# Few-electron retention jitter in a gain cell

## Problem

The storage node of a nanosheet gain cell is modelled as a constant capacitance $C$ = 0.01 fF. Its voltage may shift by $\Delta V$ = 0.1 V before the bit is read wrongly. Electrons leave the node one at a time, with an assumed mean leakage current $I$ = 1.0 × 10⁻¹⁸ A. All times calculated below belong to this model.

- **(a)** Find the number $N$ of lost electrons at which the bit fails.
- **(b)** Solve the smallest model with an intermediate charge state, $N=2$, for the distribution, mean and standard deviation of the retention time.
- **(c)** Derive the result for general $N$.
- **(d)** Obtain the moments directly from the rate matrix, evaluate them for the nanosheet node, and compare with (c).
- **(e)** Find how often two identical writes give retention times that differ by more than a factor of 2. Find the refresh interval for a failure probability $p$ = 1 × 10⁻⁶ per interval.
- **(f)** Determine how the jitter changes if the loss rate depends on the charge state, or if the written charge scatters.

## Premises and conventions

1. **Charge.** The elementary charge is $q>0$, and $I>0$ is the magnitude of the mean leakage current. The written state holds excess electrons, and $n(t)$ counts those lost since the write at $t=0$. The voltage shift has the magnitude $nq/C$.
2. **Write.** Every write prepares the same state, $n=0$. The leakage histories that follow different writes are independent.
3. **Read.** The read transistor senses the node voltage without noise and without changing the charge. The bit is valid while $nq/C\le\Delta V$ and has failed once $nq/C>\Delta V$. The retention time $T$ is the time at which failure first occurs.
4. **Leakage.** In a short interval $dt$ one electron leaves with probability $\lambda\,dt+o(dt)$, two or more leave with probability $o(dt)$, and none returns. The rate $\lambda$ is independent of time, of $n$ and of the earlier history. This defines a one-way Poisson process. The mean charge lost per unit time is $q\lambda$, so $\lambda=I/q$.

Angle brackets denote averages over repeated writes of one cell. The standard deviation of $T$ is $\sigma_T$, and the relative jitter is $r=\sigma_T/\langle T\rangle$. The reduced time is $u=\lambda t$.

## Solution

### (a) The failure threshold

Measured in electron charges, the allowed loss is

$$x=\frac{C\,\Delta V}{q}.$$

By premise 3 the bit is valid for $n\le x$. Since $n$ is an integer, failure occurs at the smallest integer greater than $x$:

$$N=\lfloor x\rfloor+1. \tag{1}$$

Here $\lfloor x\rfloor$ is the largest integer not exceeding $x$.

For the given node one electron shifts the voltage by $q/C$ = 16.0 mV, and $x$ = 6.24. After 6 losses the shift is 96.1 mV, which lies inside the margin. The next loss brings it to 112 mV, which lies outside. Hence **$N$ = 7**.

The assumed current gives the rate $\lambda$ = 6.24 s⁻¹ and the time scale $q/I$ = 0.160 s. A continuous charge draining at the same current would use up the margin at the time

$$t_c=\frac{C\,\Delta V}{I}=\frac{x}{\lambda}, \tag{2}$$

which is 1 s for this node.

### (b) The three-state model

For $N=1$ the first loss is the failure. The probability of no loss obeys $dP_0/du=-P_0$, so $T$ has the exponential density $\lambda e^{-\lambda t}$. With the integral

$$\int_0^\infty u^m e^{-u}\,du=m!\qquad(m=0,1,2,\dots), \tag{3}$$

its mean is $1/\lambda$, its second moment is $2/\lambda^2$ and its variance is $1/\lambda^2$. A single waiting time therefore has $r=1$.

The smallest model in which waiting times add has $N=2$. By (1) it describes the same capacitance with the margin reduced to 0.025 V, for which $x$ = 1.56. It has three states:

- state 0, freshly written;
- state 1, one electron lost and the bit still valid;
- state 2, failed.

The last state collects all $n\ge2$. It is absorbing, because no electron returns. By premise 4 the probabilities of the three states obey the master equation

$$\frac{d}{du}\begin{pmatrix}P_0\\P_1\\P_2\end{pmatrix}=\begin{pmatrix}-1&0&0\\1&-1&0\\0&1&0\end{pmatrix}\begin{pmatrix}P_0\\P_1\\P_2\end{pmatrix}. \tag{4}$$

Premise 2 sets $P_0(0)=1$ and $P_1(0)=P_2(0)=0$. Each column of the matrix sums to zero, so the total probability stays equal to 1.

The first row gives $P_0=e^{-u}$. Multiplying the second row by $e^{u}$ turns it into $d(e^uP_1)/du=1$, so $e^uP_1=u$. Normalisation then fixes the third probability:

$$P_0=e^{-u},\qquad P_1=u\,e^{-u},\qquad P_2=1-(1+u)\,e^{-u}. \tag{5}$$

Since state 2 is absorbing, the cell is in it at time $t$ if $T\le t$, and is outside it otherwise. Thus $P_2$ is the cumulative distribution of $T$. Its time derivative is the density of the retention time:

$$f_2(t)=\frac{dP_2}{dt}=\lambda P_1=\lambda^2t\,e^{-\lambda t}. \tag{6}$$

This density vanishes at $t=0$ and has its maximum at $t=1/\lambda$. Its moments follow from (3):

$$\langle T\rangle=\frac1\lambda\int_0^\infty u^2e^{-u}\,du=\frac2\lambda,\qquad \langle T^2\rangle=\frac1{\lambda^2}\int_0^\infty u^3e^{-u}\,du=\frac6{\lambda^2}.$$

The variance is $(6-4)/\lambda^2=2/\lambda^2$. Therefore

$$\langle T\rangle=\frac{2q}{I},\qquad \sigma_T=\frac{\sqrt2\,q}{I},\qquad r=\frac1{\sqrt2}. \tag{7}$$

Numerically, $\langle T\rangle$ = 0.320 s, $\sigma_T$ = 0.227 s and $r$ = 0.707. Going from one step to two doubles both the mean and the variance, so the relative jitter falls by the factor $\sqrt2$. The initial state has no spread, and the whole variance comes from the random instants of the two losses.

### (c) General threshold

For arbitrary $N$ the valid states are $n=0,\dots,N-1$, and state $N$ is absorbing. The master equation is

$$\frac{dP_0}{du}=-P_0,\qquad \frac{dP_n}{du}=P_{n-1}-P_n\quad(1\le n\le N-1),\qquad \frac{dP_N}{du}=P_{N-1}. \tag{8}$$

Put $P_n=e^{-u}g_n(u)$ for the valid states. Then $g_0=1$, and for $n\ge1$ one has $dg_n/du=g_{n-1}$ with $g_n(0)=0$. Induction gives $g_n=u^n/n!$. The probability that the bit is still valid is the sum over the valid states,

$$S_N(u)=e^{-u}\sum_{n=0}^{N-1}\frac{u^n}{n!}. \tag{9}$$

As in (b), the density of $T$ is the probability flux into the absorbing state, $\lambda P_{N-1}$:

$$f_N(t)=\frac{\lambda^N t^{N-1}e^{-\lambda t}}{(N-1)!}. \tag{10}$$

This is the gamma density with shape $N$ and rate $\lambda$. Equation (3) gives its moments,

$$\langle T^k\rangle=\frac{(N+k-1)!}{(N-1)!\,\lambda^k}.$$

In particular $\langle T\rangle=N/\lambda$ and $\langle T^2\rangle=N(N+1)/\lambda^2$, so the variance is $N/\lambda^2$. Under premises 1 to 4, with $N$ from (1),

$$\boxed{\;\langle T\rangle=\frac{Nq}{I},\qquad \sigma_T=\frac{\sqrt N\,q}{I},\qquad r=\frac1{\sqrt N}\;} \tag{11}$$

Setting $N=2$ in (10) and (11) returns the three-state results (6) and (7).

The square root can also be traced to the individual losses. The retention time is the sum of the $N$ dwell times in the valid states. By premise 4 these are independent, and each has the exponential density found for $N=1$. Means add, and so do the variances of independent variables, which gives $N/\lambda$ and $N/\lambda^2$ again.

The current cancels from $r$. Lowering the leakage therefore stretches the mean and the standard deviation by the same factor and leaves the relative jitter unchanged.

### (d) Rate matrix and numbers

Let $Q$ be the $N\times N$ rate matrix of the valid states in (8), written for the time $t$. It has $-\lambda$ on the diagonal, $+\lambda$ directly below the diagonal and zeros elsewhere. Let $\mathbf e_0=(1,0,\dots,0)^{\mathsf T}$ be the written state and $\mathbf 1$ the column of ones. The survival probability is then

$$S_N=\mathbf 1^{\mathsf T}e^{Qt}\,\mathbf e_0 .$$

The density is $-dS_N/dt$, and integration by parts gives

$$\langle T\rangle=\int_0^\infty S_N\,dt,\qquad \langle T^2\rangle=2\int_0^\infty t\,S_N\,dt.$$

All eigenvalues of $Q$ equal $-\lambda$, so both integrals converge. With $G=-Q^{-1}$ one has $\int_0^\infty e^{Qt}dt=G$ and $\int_0^\infty t\,e^{Qt}dt=G^2$. Hence

$$\langle T\rangle=\mathbf 1^{\mathsf T}G\,\mathbf e_0,\qquad \langle T^2\rangle=2\,\mathbf 1^{\mathsf T}G^2\mathbf e_0. \tag{12}$$

For the three-state model the two matrices are

$$Q=\lambda\begin{pmatrix}-1&0\\1&-1\end{pmatrix},\qquad G=\frac1\lambda\begin{pmatrix}1&0\\1&1\end{pmatrix}.$$

For any $N$, multiplication by $-Q$ confirms that $G$ has the entry $1/\lambda$ on and below the diagonal and zeros above it. It follows that

$$G\,\mathbf e_0=\frac1\lambda(1,1,\dots,1)^{\mathsf T},\qquad G^2\mathbf e_0=\frac1{\lambda^2}(1,2,\dots,N)^{\mathsf T}.$$

Summing the components in (12) gives $\langle T\rangle=N/\lambda$ and $\langle T^2\rangle=N(N+1)/\lambda^2$, in agreement with (c).

The nanosheet node is a chain of 8 states, of which 7 are valid. The table compares the values from inverting the rate matrix with those of the general statement.

| Quantity | Three states, from (12) | General (11), $N$ = 2 | Nanosheet chain, from (12) | General (11), $N$ = 7 |
|---|---|---|---|---|
| $\langle T\rangle$ in s | 0.320 | 0.320 | 1.12 | 1.12 |
| $\sigma_T$ in s | 0.227 | 0.227 | 0.424 | 0.424 |
| $r$ | 0.707 | 0.707 | 0.378 | 0.378 |

**The model node retains its bit for 1.12 s on average, with a standard deviation of 0.424 s and a relative jitter of 37.8 %.**

The maximum of (10) lies at $(N-1)/\lambda$ = 0.961 s. Solving $S_N=19/20$ and $S_N=1/20$ shows that one write in twenty fails before 0.526 s and one in twenty survives beyond 1.90 s.

The mean differs from the continuous estimate (2) by

$$\langle T\rangle-t_c=(N-x)\,\frac qI .$$

By (1) this difference is positive and at most $q/I$. Here it is 0.122 s. Using the unrounded $x$ in place of $N$ would give a jitter of 0.400 instead of 0.378. The probability that the bit has already failed at $t_c$ is $1-S_N(x)$ = 0.432.

Equations (1) and (11) also fix the capacitance needed for a prescribed jitter. The condition $r\le1/10$ requires $N\ge$ 100, that is, $x\ge$ 99. At the given margin this means $C\ge$ 0.159 fF, whatever the leakage current.

### (e) Identical writes and the refresh interval

**Two writes.** Let $T_1$ and $T_2$ be the retention times after two identical writes of the same cell. By premise 2 they are independent, and both have the density (10). Their difference has zero mean and the variance $2\sigma_T^2$. Its root-mean-square value is therefore $\sqrt{2N}\,q/I$, or 0.599 s for the nanosheet node.

Let $W_N$ be the probability that the longer time exceeds twice the shorter one. The events $T_2>2T_1$ and $T_1>2T_2$ are disjoint and equally probable, so

$$W_N=2\int_0^\infty f_N(t)\,S_N(2\lambda t)\,dt .$$

Inserting (9) and (10) gives

$$W_N=2\sum_{n=0}^{N-1}\frac{2^n}{n!\,(N-1)!}\int_0^\infty u^{N-1+n}e^{-3u}\,du .$$

By (3) the integral equals $(N-1+n)!/3^{N+n}$. Hence

$$W_N=2\sum_{n=0}^{N-1}\binom{N-1+n}{n}\frac{2^n}{3^{N+n}}. \tag{13}$$

For the three-state model,

$$W_2=2\left(\frac19+\frac4{27}\right)=\frac{14}{27}.$$

For the nanosheet node **$W_N$ = 0.207**. In this fraction of pairs the two retention times differ by more than a factor of 2, although the cell, the written charge and the mean current are the same.

**Refresh.** Let a refresh restore a valid bit to $n=0$. The probability of failure within one interval of reduced length $u$ is then

$$F_N(u)=1-S_N(u)=\frac1{(N-1)!}\int_0^u v^{N-1}e^{-v}\,dv. \tag{14}$$

This function increases strictly from 0 to 1. The longest admissible interval is therefore $t_p=u_p/\lambda$, where $u_p$ is the unique root of $F_N(u_p)=p$.

Within the integral $e^{-u}\le e^{-v}\le1$, which gives the bounds

$$e^{-u}\,\frac{u^N}{N!}\le F_N(u)\le\frac{u^N}{N!}. \tag{15}$$

Setting the upper bound equal to $p$ yields an admissible interval in closed form:

$$t_0=\frac qI\,(N!\,p)^{1/N}\le t_p. \tag{16}$$

For the nanosheet node $t_0$ = 75.2 ms, and the root of (14) gives **$t_p$ = 80.1 ms**. The next table sets these results beside those of the three-state model and of a larger node with $C$ = 0.1 fF. The larger node has the margin 0.1 V, and all three have the same assumed current.

| Quantity | Three-state model | Nanosheet node | Larger node |
|---|---|---|---|
| $N$ | 2 | 7 | 63 |
| $\langle T\rangle$ in s | 0.320 | 1.12 | 10.1 |
| $r$ | 0.707 | 0.378 | 0.126 |
| $W_N$ | 0.519 | 0.207 | 1.21 × 10⁻⁴ |
| $t_0$ in s | 2.27 × 10⁻⁴ | 0.0752 | 3.13 |
| $t_p$ in s | 2.27 × 10⁻⁴ | 0.0801 | 5.15 |
| $\langle T\rangle/t_p$ | 1410 | 14.0 | 1.96 |

The ratio in the last row equals $N/u_p$, so it is fixed by $N$ and $p$ and is independent of $I$. Going from the larger node to the nanosheet node shortens the mean retention time by a factor of 9. It shortens the admissible refresh interval by the greater factor 64.4, because the distribution also becomes wider relative to its mean.

The scaled density $\langle T\rangle f_N$ from (10) is plotted against $t/\langle T\rangle$ for the three cases of the table; in these variables it depends on $N$ alone. Every curve has unit area and mean 1, and its standard deviation is the relative jitter, which grows from 0.126 for $N$ = 63 to 0.378 for $N$ = 7 and 0.707 for $N$ = 2. As $N$ falls, the maximum moves further below the mean and more weight lies at the early times that limit the refresh interval.

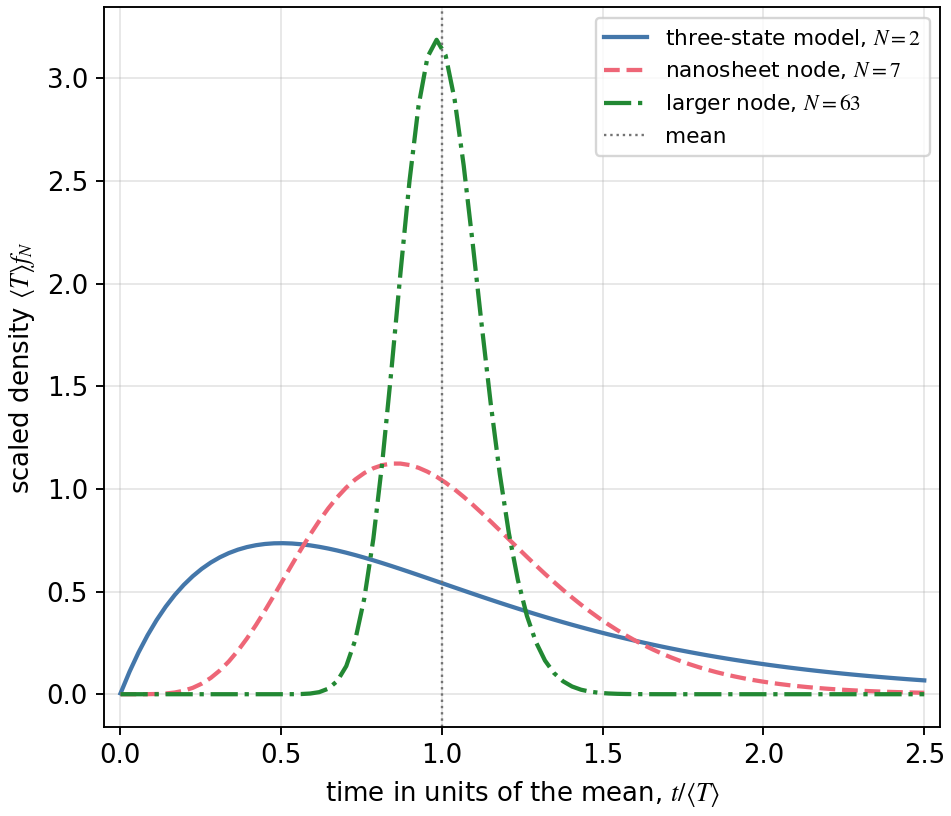

### (f) Changing the premises

**State-dependent rates.** Keep the leakage one-way and free of memory, but let state $n$ decay at its own rate $\lambda_n>0$. In the three-state model the equations become $dP_0/dt=-\lambda_0P_0$ and $dP_1/dt=\lambda_0P_0-\lambda_1P_1$. For $\lambda_0\ne\lambda_1$ their solution gives the density

$$f(t)=\lambda_1P_1=\frac{\lambda_0\lambda_1}{\lambda_1-\lambda_0}\left(e^{-\lambda_0t}-e^{-\lambda_1t}\right).$$

Its mean is $1/\lambda_0+1/\lambda_1$ and its variance is $1/\lambda_0^2+1/\lambda_1^2$. Therefore

$$r^2=\frac{\lambda_0^2+\lambda_1^2}{(\lambda_0+\lambda_1)^2}=\frac12+\frac12\left(\frac{\lambda_0-\lambda_1}{\lambda_0+\lambda_1}\right)^2. \tag{17}$$

Any difference between the two rates raises the jitter above the value in (7).

For general $N$ the dwell times remain independent and exponential, with means $\theta_n=1/\lambda_n$ and variances $\theta_n^2$. Let $\bar\theta$ be the arithmetic mean of the $\theta_n$, and let the sums run from $n=0$ to $N-1$. Since $\sum\theta_n^2=N\bar\theta^2+\sum(\theta_n-\bar\theta)^2$,

$$r^2=\frac{\sum\theta_n^2}{\left(\sum\theta_n\right)^2}=\frac1N+\frac{\sum(\theta_n-\bar\theta)^2}{N^2\bar\theta^2}\ \ge\ \frac1N. \tag{18}$$

Thus $1/\sqrt N$ is the least relative jitter of a one-way chain of $N$ memoryless steps, and it is reached when all rates are equal.

As an example, let the rate be proportional to the remaining part of a driving voltage whose assumed initial value is $V_0$ = 0.2 V:

$$\lambda_n=\frac Iq\left(1-\frac{nq}{CV_0}\right).$$

Here $I$ is the initial current, and the rate is positive in all valid states of the nanosheet node. The mean retention time becomes 1.55 s, and (18) gives $r$ = 0.387. Relative to the constant-rate model, the mean rises by 38 % and the relative jitter by 2.4 %.

**Scatter of the written charge.** Return to a constant rate, but let the number $K\ge1$ of losses needed for failure vary from write to write. Take $K$ to be independent of the subsequent leakage, with variance $\sigma_K^2$. For fixed $K$, part (c) gives the moments $K/\lambda$ and $K(K+1)/\lambda^2$. Averaging them over $K$ yields

$$\langle T\rangle=\frac{\langle K\rangle}{\lambda},\qquad \sigma_T^2=\frac{\langle K\rangle+\sigma_K^2}{\lambda^2},\qquad r^2=\frac1{\langle K\rangle}+\frac{\sigma_K^2}{\langle K\rangle^2}. \tag{19}$$

Let a write deposit one electron too many or one too few, each with an assumed probability $w$ = 0.25, and the nominal charge otherwise. Then $\langle K\rangle=N$ and $\sigma_K^2=2w$. For the nanosheet node (19) gives $r$ = 0.391, and the leakage contributes the share $N/(N+2w)$ = 93.3 % of the variance.

Making the writes identical sets $\sigma_K=0$ and removes the second term of $r^2$ in (19). The first term remains and leaves the jitter $1/\sqrt N$ = 0.378 of (11).